# Q of alignment oscillations: a wrong attempt that drops the solder's inertia

A chip on molten solder joints, displaced sideways and released, oscillates about its aligned position. For a heavy chip and a thin viscous layer, pad drag gives the quality factor

$$Q_0=\frac{m}{N\pi a^2}\sqrt{\frac{2\omega_0}{\rho\mu}} .\tag{1}$$

Here $m$ is the chip mass, $N$ the number of joints, $a$ the pad radius, $\omega_0$ the lateral angular frequency, and $\rho$ and $\mu$ the density and dynamic viscosity of the solder. Equation (1) leaves out the inertia of the solder dragged with the pad. **The attempt below forgets this and is wrong.**

## Model and conventions

The chip has lateral displacement $x(t)$ and feels an external lateral force $F(t)$. The joints have height $h$ and total pad area $A=N\pi a^2$. We use four premises.

- The chip is rigid and translates with small amplitude at fixed height above a resting substrate.
- Surface tension acts as a linear spring of total stiffness $k$ on the chip, and $\omega_0=\sqrt{k/m}$. The side surfaces of the joints drive no flow.
- Each joint is a patch, of area $\pi a^2$, of a laterally unbounded Newtonian layer in parallel shear flow with no lateral pressure gradient. This shear is the sole loss.
- The joints are tall: $h\gg\delta$, where $\delta=\sqrt{2\mu/(\rho\omega)}$ is the thickness of the Stokes layer at angular frequency $\omega$.

With $y$ the distance from the moving pad, the solder velocity $u(y,t)$ obeys

$$\rho\,\partial_t u=\mu\,\partial_y^2u,\qquad u(0,t)=\dot x,\qquad u(h,t)=0 .\tag{2}$$

A free oscillation is the real part of a mode $x\propto e^{st}$ with $s=-\sigma+i\omega_d$. We define $Q=\omega_d/(2\sigma)$.

The example is a model optical submount on tall, molten Au-Sn bumps. All its parameters are assumed round values, so the numerical results belong to the model and not to the real alloy.

| Assumed parameter | Value |
|---|---|
| Submount mass $m$ | 0.3 mg |
| Number of bumps $N$ | 16 |
| Pad radius $a$ | 50 µm |
| Bump height $h$ | 120 µm |
| Total stiffness $k$ | 10 N/m |
| Solder density $\rho$ | 15000 kg/m³ |
| Solder viscosity $\mu$ | 3 mPa s |

These give $\omega_0/2\pi=$ 918.9 Hz. At that frequency $\delta=$ 8.32 µm and $h/\delta=$ 14.4. We want the ring-down frequency, the decay time $1/\sigma$, the quality factor, and the response to a force $F_0\cos\omega_0t$.

## The wrong attempt

**Step 1.** For a pad velocity $\dot x=U\cos\omega t$ and $h\gg\delta$, the periodic solution of Eq. (2) is

$$u=U e^{-y/\delta}\cos(\omega t-y/\delta).\tag{3}$$

**Step 2.** The cycle average of $(\partial_yu)^2$ is $(U/\delta)^2e^{-2y/\delta}$. Multiplying by $\mu$ and integrating over the solder gives the mean dissipated power $cU^2/2$, with

$$c=\frac{A\mu}{\delta}=A\sqrt{\frac{\rho\mu\omega}{2}} .\tag{4}$$

**Step 3.** At $\omega=\omega_0$ the ratio $m\omega_0/c$ is the $Q_0$ of Eq. (1). "So Eq. (1) describes everything the solder flow does: the chip supplies the inertia, and the solder is a dashpot." With $c$ taken at $\omega_0$,

$$m\ddot x+c\dot x+kx=F\qquad\text{(wrong)}.\tag{5}$$

**Step 4.** The free modes of Eq. (5) have

$$\sigma=\frac{\omega_0}{2Q_0},\qquad \omega_d=\omega_0\sqrt{1-\frac{1}{4Q_0^2}},\qquad Q=\sqrt{Q_0^2-\tfrac14}.$$

Under the force $F_0\cos\omega_0t$ the spring and mass terms cancel. The amplitude is then $Q_0F_0/k$, and the displacement lags the force by $\pi/2$.

**Wrong answer:** the submount rings at 918.8 Hz with $Q=$ 38.2, and a drive at $\omega_0$ moves it by 38.2 times the static deflection $F_0/k$.

## The symptom: momentum does not balance

The flow of Eq. (3) has died away before it reaches the substrate, so the moving pads supply the entire lateral force on the solder. By Newton's second law that force must equal the rate of change of the solder's momentum,

$$P=A\rho\int_0^\infty u\,dy=\frac{A\rho\delta U}{2}\,(\cos\omega t+\sin\omega t).$$

The definition of $\delta$ gives $A\rho\delta\omega/2=A\mu/\delta=c$, and therefore

$$\frac{dP}{dt}=cU(\cos\omega t-\sin\omega t).\tag{6}$$

The dashpot of Eq. (5) supplies $cU\cos\omega t$ and nothing else. At a turning point of the chip, where $\cos\omega t=0$, it exerts no force, yet the solder's momentum is changing at a rate of magnitude $cU$. The attempt contradicts its own velocity field, and the missing force has the same amplitude as the force it kept.

## The faulty line

The fault is **Step 3**. Steps 1 and 2 are correct, but a dissipated power fixes just the part of the force that is in phase with the velocity. The term $-cU\sin\omega t$ does no net work over a cycle, so Step 2 cannot detect it.

Since $\ddot x=-\omega U\sin\omega t$, the missing term is $m_a\ddot x$, with the added mass

$$m_a=\frac{c}{\omega}=\frac{A\rho\delta}{2}.$$

This is the mass of a solder sheet of thickness $\delta/2$ on every pad. At $\omega_0$ it defines the small parameter

$$\varepsilon=\frac{m_a}{m}=\frac{c}{m\omega_0}=\frac{1}{Q_0}.$$

"Heavy chip" thus means $\varepsilon\ll1$. In the example $m_a=$ 0.00784 mg and $\varepsilon=$ 0.0261.

## The mended derivation

Both $c$ and $m_a$ depend on frequency, so we solve Eq. (2) at the complex rate $s$ of the mode itself:

$$u=\dot x\,\frac{\sinh q(h-y)}{\sinh qh},\qquad q=\sqrt{\frac{\rho s}{\mu}},\qquad \operatorname{Re}q>0 .$$

The pads exert on the solder the force

$$f=-A\mu\,\partial_yu\big|_{y=0}=A\mu q\coth(qh)\,\dot x ,$$

and the chip feels $-f$. From $\coth z-1=2/(e^{2z}-1)$ it follows that $|\coth qh-1|\le 2/(e^{2h\operatorname{Re}q}-1)$. At $s=i\omega_0$, where $q=(1+i)/\delta$, this bound is 6.0 × 10⁻¹³ in the example. We set $\coth qh=1$.

For steady oscillation the force is then $f=c(1+i)\dot x=c\dot x+m_a\ddot x$, which restores the balance of Eq. (6). For general $s$, the equation of motion $m\ddot x+kx=F-f$ becomes

$$\left(ms^2+A\sqrt{\rho\mu}\,s^{3/2}+k\right)x=F .$$

Put $p=s/\omega_0$, take the principal branch of the power, and use Eq. (1):

$$\left(p^2+\sqrt2\,\varepsilon\,p^{3/2}+1\right)kx=F .\tag{7}$$

**Ring-down.** Set $F=0$ and expand $p=i+\varepsilon p_1+\varepsilon^2p_2+\dots$, using $\sqrt2\,i^{1/2}=1+i$ and $\sqrt2\,i^{3/2}=-1+i$. The first two orders require

$$2ip_1-1+i=0,\qquad 2ip_2+p_1^2+\tfrac32(1+i)\,p_1=0 .$$

Hence $p_1=-(1+i)/2$ and $p_2=1/2$. Up to relative corrections of order $\varepsilon^2$,

$$\omega_d=\omega_0\left(1-\frac{\varepsilon}{2}\right),\qquad \sigma=\frac{\omega_0\varepsilon}{2}\,(1-\varepsilon),\qquad Q=Q_0+\frac12 .\tag{8}$$

The dragged solder lowers the decay rate by the fraction $\varepsilon$ and the frequency by $\varepsilon/2$, so $Q$ rises. Equation (1) is the leading term of $Q$ under the premises above together with $m\gg m_a$. In the example, Eq. (8) gives $Q=$ 38.74, and a numerical root of Eq. (7) gives 38.74.

**Drive at $\omega_0$.** With $p=i$, Eq. (7) gives

$$\frac{kx}{F}=\frac{Q_0}{-1+i}=\frac{Q_0}{\sqrt2}\,e^{-3\pi i/4}.\tag{9}$$

The spring cancels the inertia of the chip. What remains is the drag and the solder's inertia, equal in magnitude and a quarter cycle apart.

## Size of the error for the submount

The last column is the error of the wrong value relative to the mended one.

| Quantity | Wrong, Eq. (5) | Mended, Eqs. (8) and (9) | Error |
|---|---|---|---|
| Ring-down frequency $\omega_d/2\pi$ | 918.8 Hz | 906.9 Hz | +1.3 % |
| Decay time $1/\sigma$ | 13.25 ms | 13.60 ms | -2.6 % |
| Quality factor $Q$ | 38.2 | 38.7 | -1.3 % |
| Amplitude at $\omega_0$, in units of $F_0/k$ | 38.2 | 27.0 | +41.4 % |
| Phase lag at $\omega_0$ | $\pi/2$ | $3\pi/4$ | $\pi/4$ too small |

The first three errors are of order $1/Q_0$ and shrink as the chip is made heavier. The last two do not shrink: as long as $h\gg\delta$, the attempt overstates the amplitude at $\omega_0$ by the factor $\sqrt2$ and misses the phase by $\pi/4$, whatever the mass.

The drive frequency $\omega/2\pi$ is swept through resonance in the figure, which compares the submount's amplitude from Eq. (5) with that from Eq. (7) at $p=i\omega/\omega_0$, both for $Q_0=$ 38.2. The two peaks are nearly equally high, but the solder's inertia moves the mended one down by about 12 Hz, which is half its width at half power. A drive at $\omega_0$ therefore falls on the flank of the resonance and gives 27.0 times the static deflection instead of 38.2.

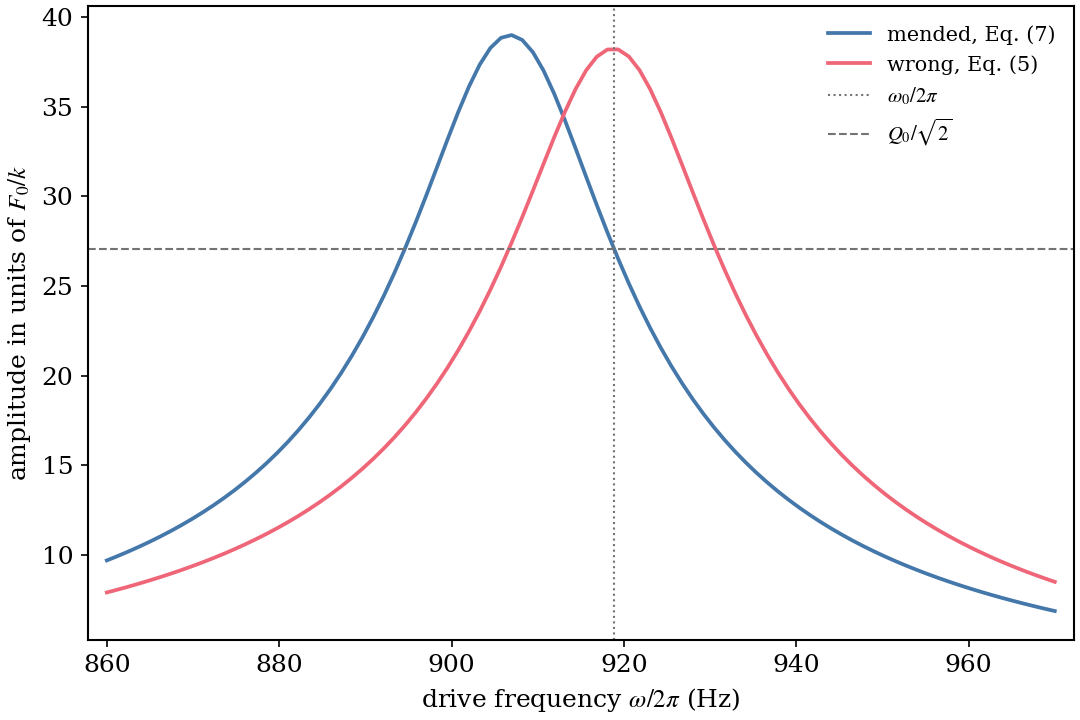

The ring-down carries a lasting error too, because by Eq. (8) the frequency shift and the decay rate are both $\omega_0/(2Q_0)$ to leading order. After one decay time the wrong solution has run ahead in phase by 1.02 rad for this submount, and this lead tends to 1 rad as $\varepsilon\to0$.